# Ge-rich regions in a random alloy: how a tail probability responds

## The question

**Lecturer:** Model the alloy $\mathrm{Si}_{1-p}\mathrm{Ge}_p$ by assuming that each lattice site holds Ge with probability $p$, independently of all other sites. Put $X_i=1$ for Ge on site $i$ and $X_i=0$ for Si, so that $S_n=X_1+\dots+X_n$ counts the Ge atoms among $n$ sites. The reference case has $p$ = 0.3 and $n$ = 200. We want the probability $P$ that the Ge fraction $S_n/n$ reaches $x$ = 0.40, which takes at least $k=nx$ = 80 Ge atoms where the mean is 60. How does $P$ respond, in sign and in size, when we double the region, double the excess, reverse the excess, enrich the alloy, tie the sites in pairs, or dilute the alloy?

**Student:** The count has variance $np(1-p)$. Why not put that into a Gaussian and read off all six answers?

**Lecturer:** The central limit theorem concerns deviations of the fraction that shrink as $n^{-1/2}$, and we hold $x-p$ fixed. A Gaussian is also symmetric about its mean, so it predicts no response to reversing the excess. We need a function that keeps the whole distribution of one site.

## The bound and the theorem

**Lecturer:** Let the $X_i$ be independent and identically distributed, with mean $\mu$ and variance $\sigma^2>0$. Angle brackets denote averages, and logarithms are natural. Define

$$\lambda(s)=\ln\langle e^{sX}\rangle,\qquad I(x)=\sup_s\,[sx-\lambda(s)].\tag{1}$$

Assume that the values of $s$ with finite $\lambda$ form an open interval containing zero, and that $x$ is among the values of $\lambda'$ there. Multiplying the probability of each value of $X$ by $e^{sX-\lambda(s)}$ gives a new normalized distribution, the tilted one. Differentiation shows that its mean is $\lambda'(s)$ and its variance is $\lambda''(s)>0$. The supremum therefore lies at the single point $s^*$ with $\lambda'(s^*)=x$, and differentiating $I=s^*x-\lambda(s^*)$ gives

$$I'(x)=s^*,\qquad I''(x)=\frac{1}{\lambda''(s^*)}>0.\tag{2}$$

So the rate function $I$ is convex. At $x=\mu$ we have $s^*=0$, hence $I(\mu)=I'(\mu)=0$ and $I''(\mu)=1/\sigma^2$. The exponent of your Gaussian is $n$ times the parabola $(x-\mu)^2/(2\sigma^2)$, the first term of the Taylor series of $I$.

**Student:** So far that is a definition. What ties it to a probability?

**Lecturer:** For $s\ge0$, the quantity $e^{s(S_n-nx)}$ is positive everywhere and at least 1 whenever $S_n\ge nx$. Its average is therefore at least the probability of that event. Independence factorizes the average into $e^{-n[sx-\lambda(s)]}$. For $x>\mu$ the best choice $s^*$ is positive and thus allowed, which gives the Chernoff bound for every $n$:

$$P=\Pr(S_n/n\ge x)\le B,\qquad B=e^{-nI(x)}.\tag{3}$$

For $x<\mu$ the same argument with negative $s$ bounds $\Pr(S_n/n\le x)$ by $e^{-nI(x)}$.

**Student:** The number 1 is an upper bound too. The probability could fall much faster than yours.

**Lecturer:** Write $P$ as an average over the distribution tilted by $s^*$, marked with a star. Undoing the tilt costs a factor $e^{-s^*S_n+n\lambda(s^*)}$, so

$$P=e^{-nI(x)}\left\langle e^{-s^*(S_n-nx)}\,\mathbf 1_{S_n\ge nx}\right\rangle_*,\tag{4}$$

where $\mathbf 1$ is 1 when its condition holds and 0 otherwise. Under the tilt, $S_n$ has mean $nx$. By the central limit theorem, the window $0\le S_n-nx\le\sqrt n$ then has a probability that tends to a positive constant. Inside the window the exponential is at least $e^{-s^*\sqrt n}$. Thus $\ln P$ lies below $-nI$ by at most a term of order $\sqrt n$, and

$$\lim_{n\to\infty}\frac1n\ln P=-I(x).\tag{5}$$

This is Cramér's theorem. In terms of $S_n/n$ the window shrinks onto $x$, so the probability of landing between $x$ and $x+\varepsilon$ has the same rate for any fixed $\varepsilon>0$. In that sense the probability of a sample mean near $x$ goes as $e^{-nI(x)}$.

## The reference numbers

**Lecturer:** For one alloy site, $\mu=p$, $\sigma^2=p(1-p)$ and $\lambda(s)=\ln(1-p+pe^s)$. Solving $\lambda'(s^*)=x$ for $0<x<1$ gives

$$s^*=\ln\frac{x(1-p)}{p(1-x)},\qquad I(x)=x\ln\frac xp+(1-x)\ln\frac{1-x}{1-p},\tag{6}$$

and $I''(x)=1/[x(1-x)]$. Mark the reference case with a subscript 0. Then $I_0$ = 0.0226, the exponent is $nI_0$ = 4.52, and $B_0$ = 0.0109.

**Student:** I can add up the binomial probabilities $b_j=\binom nj p^j(1-p)^{n-j}$ from $j=k$ to $n$. That gives $P_0$ = 0.00164, so your bound is too high by a factor of 6.7. Besides, a ratio of two upper bounds is no bound on a ratio. How can it predict a response?

**Lecturer:** We can calculate the missing factor. Let $n$ grow at fixed $x>p$, with $k=nx$ an integer. Stirling's formula gives $b_k\simeq e^{-nI}/\sqrt{2\pi nx(1-x)}$, where $\simeq$ means that the ratio of the two sides tends to 1. Successive terms obey

$$\frac{b_{j+1}}{b_j}=\frac{(n-j)\,p}{(j+1)(1-p)}.$$

For $j\ge k$ this ratio is below $e^{-s^*}$, and at fixed $j-k$ it tends to $e^{-s^*}$. The sum divided by $b_k$ therefore tends to a geometric series, and

$$P\simeq A,\qquad A=\frac{e^{-nI(x)}}{\left(1-e^{-|s^*|}\right)\sqrt{2\pi nx(1-x)}}.\tag{7}$$

Exchanging Si and Ge gives the lower tail, which the absolute value covers. Here $A_0$ = 0.00176. The prefactor depends on $n$ as a power, while $B$ depends on it exponentially. For each change we shall first reason out what happens to $nI$, and then compare with Eq. (7) and with your sum.

## Change 1: double the region

**Lecturer:** Go to 400 sites at the same $p$ and $x$. The function $I$ belongs to a single site and does not change, so the exponent doubles. The probability should fall by a factor of about $e^{-nI_0}$ = 0.0109.

**Student:** Then the probability is simply squared, since both halves have to be rich in Ge.

**Lecturer:** The bound is squared. Two rich halves are sufficient for the event, but a very rich half can also make up for one that misses the threshold. The new probability must therefore exceed $P_0^2$ = 2.68 × 10⁻⁶. In Eq. (7) the prefactor loses a factor $\sqrt2$, which refines the predicted response to $e^{-nI_0}/\sqrt2$ = 0.00773. The binomial sum gives $P$ = 1.31 × 10⁻⁵, a response of $P/P_0$ = 0.00799.

## Change 2: double the excess

**Lecturer:** Return to 200 sites. The excess $\delta=x-p$ was 0.10; double it, so that the threshold is 0.50.

**Student:** The exponent is quadratic in the excess, so it quadruples. That multiplies the probability by $e^{-3nI_0}$ = 1.30 × 10⁻⁶.

**Lecturer:** That is a first estimate, and we can find the sign of its error in the exponent. Since $I$ and $I'$ vanish at $p$, Taylor's theorem with the integral remainder reads

$$I(p+\delta)=\delta^2\int_0^1\frac{(1-t)\,dt}{z(1-z)},\qquad z=p+t\delta.\tag{8}$$

The denominator is the variance of a site in an alloy of composition $z$. It grows with $z$ up to $z=1/2$, which is our new threshold. Doubling $\delta$ therefore lowers the integral, and the exponent grows by less than a factor of 4. Convexity with $I(p)=0$ makes it grow by more than a factor of 2.

Equation (6) gives a factor of 3.86, with a new exponent of 17.4. The bound is multiplied by 2.45 × 10⁻⁶. The sum gives $P$ = 2.60 × 10⁻⁹, a response of 1.59 × 10⁻⁶. This lies below the response of the bound, as Eq. (7) suggests: a larger $s^*$ makes the geometric series shorter.

## Change 3: reverse the excess

**Lecturer:** Now ask for a Ge-poor region, with fraction at most $p-\delta$ = 0.20. That means at most 40 Ge atoms.

**Student:** The distance from the mean is the same and so is the variance. I expect no change.

**Lecturer:** Equation (8) samples the variance at all compositions between the mean and the threshold. For $p<1/2$, the composition $p-t\delta$ is farther from $1/2$ than $p+t\delta$ is, so its variance is smaller. The integral is then larger on the poor side, and we predict that the poor region is the rarer one.

For the size, use $I'''(p)=-(1-2p)/[p(1-p)]^2$. The even powers of $\delta$ cancel in the difference, leaving

$$I(p-\delta)-I(p+\delta)=\frac{(1-2p)\,\delta^3}{3p^2(1-p)^2}+O(\delta^5).\tag{9}$$

The cubic term raises the exponent by 0.605, which predicts a response of 0.546. The full rate function raises it by 0.630. Summing $b_j$ from zero to 40 gives $P$ = 9.28 × 10⁻⁴, a response of 0.567.

**Student:** Surely that asymmetry disappears in a larger region, where the distribution becomes Gaussian.

**Lecturer:** At fixed $\delta$ it grows, because the difference of exponents is proportional to $n$. If instead $\delta$ shrinks as $n^{-1/2}$, Eq. (9) makes that difference fall as $n^{-1/2}$, and you recover the symmetry of the central limit theorem. At $p=1/2$ the asymmetry vanishes for every $n$, since exchanging Si and Ge then maps one tail onto the other.

The exponent $nI(x)$ climbs faster than the Gaussian parabola $n(x-p)^2/[2p(1-p)]$ on the Ge-poor side and more slowly on the Ge-rich side, over the thresholds plotted here for $p$ = 0.3 and $n$ = 200. The parabola assigns 4.76 to both the reference and the reversed excess, where Eq. (6) gives 4.52 and 5.15. At the doubled excess the gap is wider, with 19.0 from the parabola against 17.4.

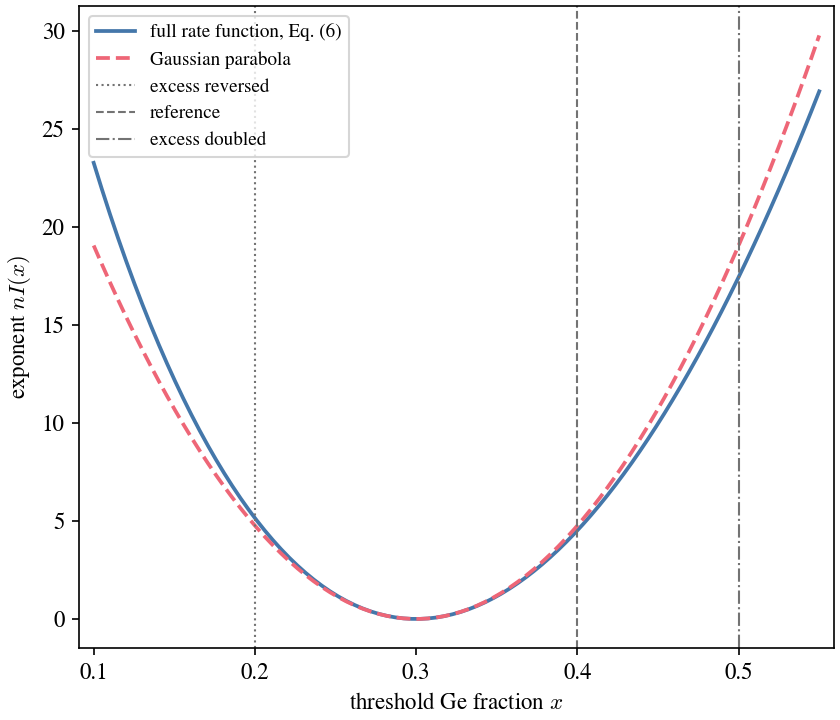

## Change 4: enrich the alloy

**Lecturer:** Restore the reference threshold and raise $p$ from 0.3 to 0.31.

**Student:** That is a relative change of 3.3 percent. I would expect the probability to rise by a similar percentage.

**Lecturer:** The sign is right, because the mean moves towards the threshold. For the size, differentiate Eq. (6) at fixed $x$:

$$\frac{\partial\ln B}{\partial p}=-n\frac{\partial I}{\partial p}=\frac{n(x-p)}{p(1-p)}.\tag{10}$$

The response is the excess number of atoms divided by the variance of one site, here 95.2. Multiplied by the step in $p$, it lowers the exponent by 0.952 and predicts a factor of 2.59. Because $\partial^2I/\partial p^2=x/p^2+(1-x)/(1-p)^2$ is positive, this linear estimate overstates the fall of the exponent. The full fall is 0.897, so the bound rises by a factor of 2.45.

**Student:** You have differentiated the bound again. Does the probability itself obey such a relation?

**Lecturer:** It does. Each binomial term satisfies $\partial\ln b_j/\partial p=(j-np)/[p(1-p)]$. Summing over the tail gives

$$\frac{\partial\ln P}{\partial p}=\frac{\langle S_n\rangle_{\rm tail}-np}{p(1-p)},\tag{11}$$

where $\langle S_n\rangle_{\rm tail}$ is the mean count among regions that reach the threshold. The linear response of the probability is thus fixed by the fluctuations of the unchanged alloy. That conditional mean is at least $k$, so $\ln P$ rises at least as fast as $\ln B$ for all $p<x$.

In the reference case the conditional mean is 81.5, and the slope is 102. For the finite step the sum gives $P$ = 0.00432. The response is 2.64, above that of the bound, as Eq. (11) requires.

## Change 5: tie the sites in pairs

**Lecturer:** Return to the reference composition and change the independence assumption. Group the sites into $n/2$ pairs, and let both sites of a pair hold the same species. Each pair is Ge with probability $p$, independently of the other pairs.

**Student:** Every site still holds Ge with probability $p$. Equation (6) contains nothing but $p$ and $x$, so the bound should stand.

**Lecturer:** We used independence to factorize the average in deriving Eq. (3), and it now factorizes over pairs. The Ge fraction is the mean of $n/2$ independent variables, each with the old rate function. Its variance doubles and the exponent is halved. The probability should rise by about $e^{nI_0/2}$ = 9.57, and the prefactor in Eq. (7) supplies another $\sqrt2$, making 13.5.

The sum for at least 40 Ge pairs among 100 gives $P$ = 0.0210, a response of 12.8. This probability exceeds the old bound $B_0$ = 0.0109, so the pairs are a counterexample to Eq. (3) with the independence premise dropped. It respects the bound for $n/2$ independent variables, 0.105.

## Change 6: dilute the alloy

**Lecturer:** Take independent sites again. Divide $p$ and $x$ by $D$ = 10 and enlarge the region by the same factor, to 2000 sites. The mean count $np$ and the required count $k$ stay as they were.

**Student:** Then we ask for the same excess over the same mean. This time nothing can change.

**Lecturer:** The variance of the count changes, from $np(1-p)$ = 42 to $np(1-p/D)$ = 58.2. A wider distribution should reach the threshold more often. Equation (8) confirms the sign for the exponent: multiplied by $n$, it has the fixed factor $(n\delta)^2$ in front and $nz(1-z)$ in the denominator, where dilution keeps $nz$ fixed and raises $1-z$.

Scaling the exponent by the ratio of the variances, 0.722, predicts a response of 3.52. Equation (6) gives the new exponent as 3.12. The sum gives $P$ = 0.00701, a response of 4.28.

**Student:** Then further dilution keeps lowering the exponent. Does it go to zero?

**Lecturer:** It has a positive limit, which we can find by counting gaps. Number the sites along an endless sequence. Let $G_1$ be the position of the first Ge atom and $G_i$ the step from one Ge atom to the next. The gaps are independent, with $\Pr(G>g)=(1-p)^g$ for integer $g\ge0$ and mean $\mu=1/p$. As $p\to0$, $\Pr(G/\mu>t)$ tends to $e^{-t}$, so the gaps become exponential variables.

For an exponential variable of mean $\mu$, integration gives $\lambda(s)=-\ln(1-\mu s)$ for $s<1/\mu$. At a sample mean $y>0$ the supremum in Eq. (1) lies at $s^*=1/\mu-1/y$, and

$$I_{\exp}(y)=\frac y\mu-1-\ln\frac y\mu.\tag{12}$$

This vanishes at $y=\mu$, where its curvature $1/\mu^2$ is the inverse variance.

Finding at least $k$ Ge atoms among $n$ sites is the same event as $G_1+\dots+G_k\le n$. That is a lower tail for the mean of $k$ gaps, at $y=n/k$. The ratio $r=y/\mu=np/k$ = 0.75 is unchanged by dilution, so the limiting exponent is $k(r-1-\ln r)$ = 3.01.

**Student:** You have switched both the variable and the number of terms. Does that agree with counting sites?

**Lecturer:** Put $p=rx$ and $n=k/x$ in Eq. (6):

$$nI=k\left[-\ln r+\frac{1-x}{x}\ln\frac{1-x}{1-rx}\right].$$

As $x\to0$ the second term in the bracket tends to $r-1$, which reproduces the result from the gaps. Dilution therefore lowers the exponent from 4.52 towards 3.01, and it cannot raise the bound by more than a factor of 4.49.

## The responses side by side

**Student:** Then let us set the reasoning against the sums. I take $P$ from the binomial sum, $B$ from Eq. (3) and $A$ from Eq. (7), with the pairs as the independent variables in change 5.

| Case | Exponent | $B$ | $P$ | First estimate of response | $B/B_0$ | $A/A_0$ | $P/P_0$ |
|---|---|---|---|---|---|---|---|
| Reference | 4.52 | 0.0109 | 0.00164 | 1 | 1 | 1 | 1 |
| Region doubled | 9.03 | 1.19 × 10⁻⁴ | 1.31 × 10⁻⁵ | 0.0109 | 0.0109 | 0.00773 | 0.00799 |
| Excess doubled | 17.4 | 2.68 × 10⁻⁸ | 2.60 × 10⁻⁹ | 1.30 × 10⁻⁶ | 2.45 × 10⁻⁶ | 1.50 × 10⁻⁶ | 1.59 × 10⁻⁶ |
| Excess reversed | 5.15 | 0.00582 | 9.28 × 10⁻⁴ | 0.546 | 0.533 | 0.559 | 0.567 |
| Alloy enriched | 3.62 | 0.0268 | 0.00432 | 2.59 | 2.45 | 2.68 | 2.64 |
| Sites paired | 2.26 | 0.105 | 0.0210 | 9.57 | 9.57 | 13.5 | 12.8 |
| Alloy diluted | 3.12 | 0.0442 | 0.00701 | 3.52 | 4.05 | 4.44 | 4.28 |

**Lecturer:** In every row of this model $P$ lies below $B$. For all six changes, the first estimate and the ratio of bounds both have the right direction and match $P/P_0$ within a factor of 2. With the prefactor of Eq. (7), each predicted response is within a tenth of the response found by summation.